Minimum write energy of a spin-torque logic bit

PROBLEM

A register bit is a perpendicular macrospin with stability D = 30 (energy barrier divided by kB·T). A rectangular current pulse I = i·Ic, with i > 1, must write it with error probability e = 10⁻⁶. Find the overdrive i that minimises the Joule energy, and compare the minimum with the small-error formula

E₀ = 2·Ic²·R·τD·ln[π²D/(4e)].

Assumed device parameters: Ic = 5 × 10⁻⁵ A, constant resistance R = 5000 Ω, damping time τD = 1 ns.

MODEL

Two transverse components x and y describe the tilt θ = √(x² + y²) from the initial easy direction. With precession frequency ω and growth rate g = (i − 1)/τD,

dx/dt = g·x − ω·y,  dy/dt = g·y + ω·x.

Before the pulse, the well energy is D·kB·T·θ², the small-angle form of D·kB·T·sin²θ. Thermal torque during the pulse is left out. The model uses these linear and quadratic laws up to θ = π/2, and counts the bit as written if θ ≥ π/2 when the pulse ends.

SOLUTION

1. Growth (2 marks). The equations give d(θ²)/dt = 2g·θ². Precession cancels, so θ(t) = θ₀·exp(g·t).

2. Error (3 marks). The Boltzmann density of the initial tilt is (D/π)·exp[−D(x² + y²)]. Integration over a disc of radius s gives

P(θ₀ < s) = 1 − exp(−D·s²).

A pulse of length t fails if θ₀ < s = (π/2)·exp(−g·t). Hence

e = 1 − exp{−(π²D/4)·exp[−2(i − 1)t/τD]}.

3. Pulse length (2 marks). Define λ = −ln(1 − e) and Λ = ln[π²D/(4λ)]. Solving for t,

t = τD·Λ/[2(i − 1)].

Here Λ = 18.12, which is positive, as a pulse of positive length requires.

4. Energy (3 marks). At fixed e,

E = I²·R·t = (Ic²·R·τD·Λ/2)·i²/(i − 1).

Since

i²/(i − 1) = 4 + (i − 2)²/(i − 1),

the minimum over i > 1 lies at i = 2:

Emin = 2·Ic²·R·τD·Λ.

5. Numbers (2 marks).

i = 3/2: t = 18.1 ns, E = 5.10 × 10⁻¹³ J
i = 2: t = 9.06 ns, E = 4.53 × 10⁻¹³ J
i = 3: t = 4.53 ns, E = 5.10 × 10⁻¹³ J

Both neighbouring choices cost 9/8 of the minimum: the longer pulse outweighs the lower power at i = 3/2, and the higher power outweighs the shorter pulse at i = 3.

How does the write energy depend on the overdrive, and does the optimum shift when a different error probability is required? The plot shows E against i for three values of e, with D = 30, Ic = 5 × 10⁻⁵ A, R = 5000 Ω and τD = 1 ns held fixed. A smaller e raises the whole curve, but every minimum stays at i = 2, and the energy climbs more steeply towards i = 1 than towards large i.

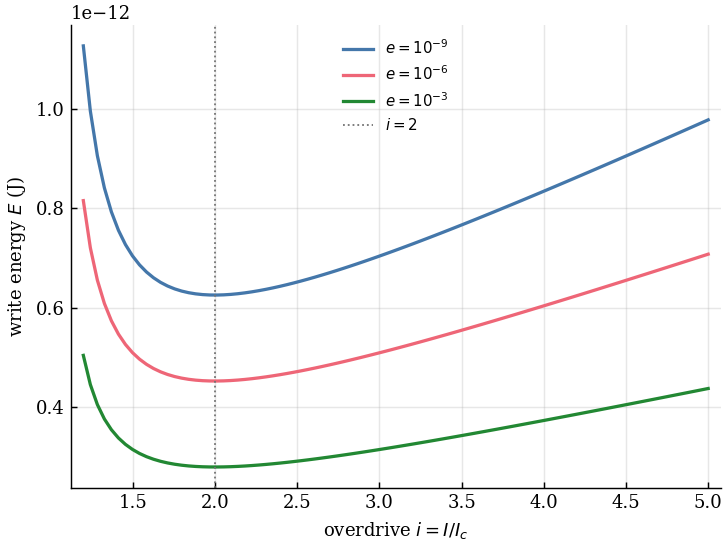

6. Comparison (2 marks). The small-error formula replaces λ by e. Because λ = e + e²/2 + … > e, it lies above the model's closed form by

E₀ − Emin = 2·Ic²·R·τD·ln(λ/e).

For this bit the relative difference (E₀ − Emin)/E₀ is 2.8 × 10⁻⁸. As e → 0 at fixed D, λ/e → 1 and Emin/E₀ → 1. The optimum i = 2 is the same in both forms, because Λ does not depend on i.

ANSWER

i = 2, t = 9.06 ns and Emin = 4.53 × 10⁻¹³ J per written bit, for the assumed device parameters.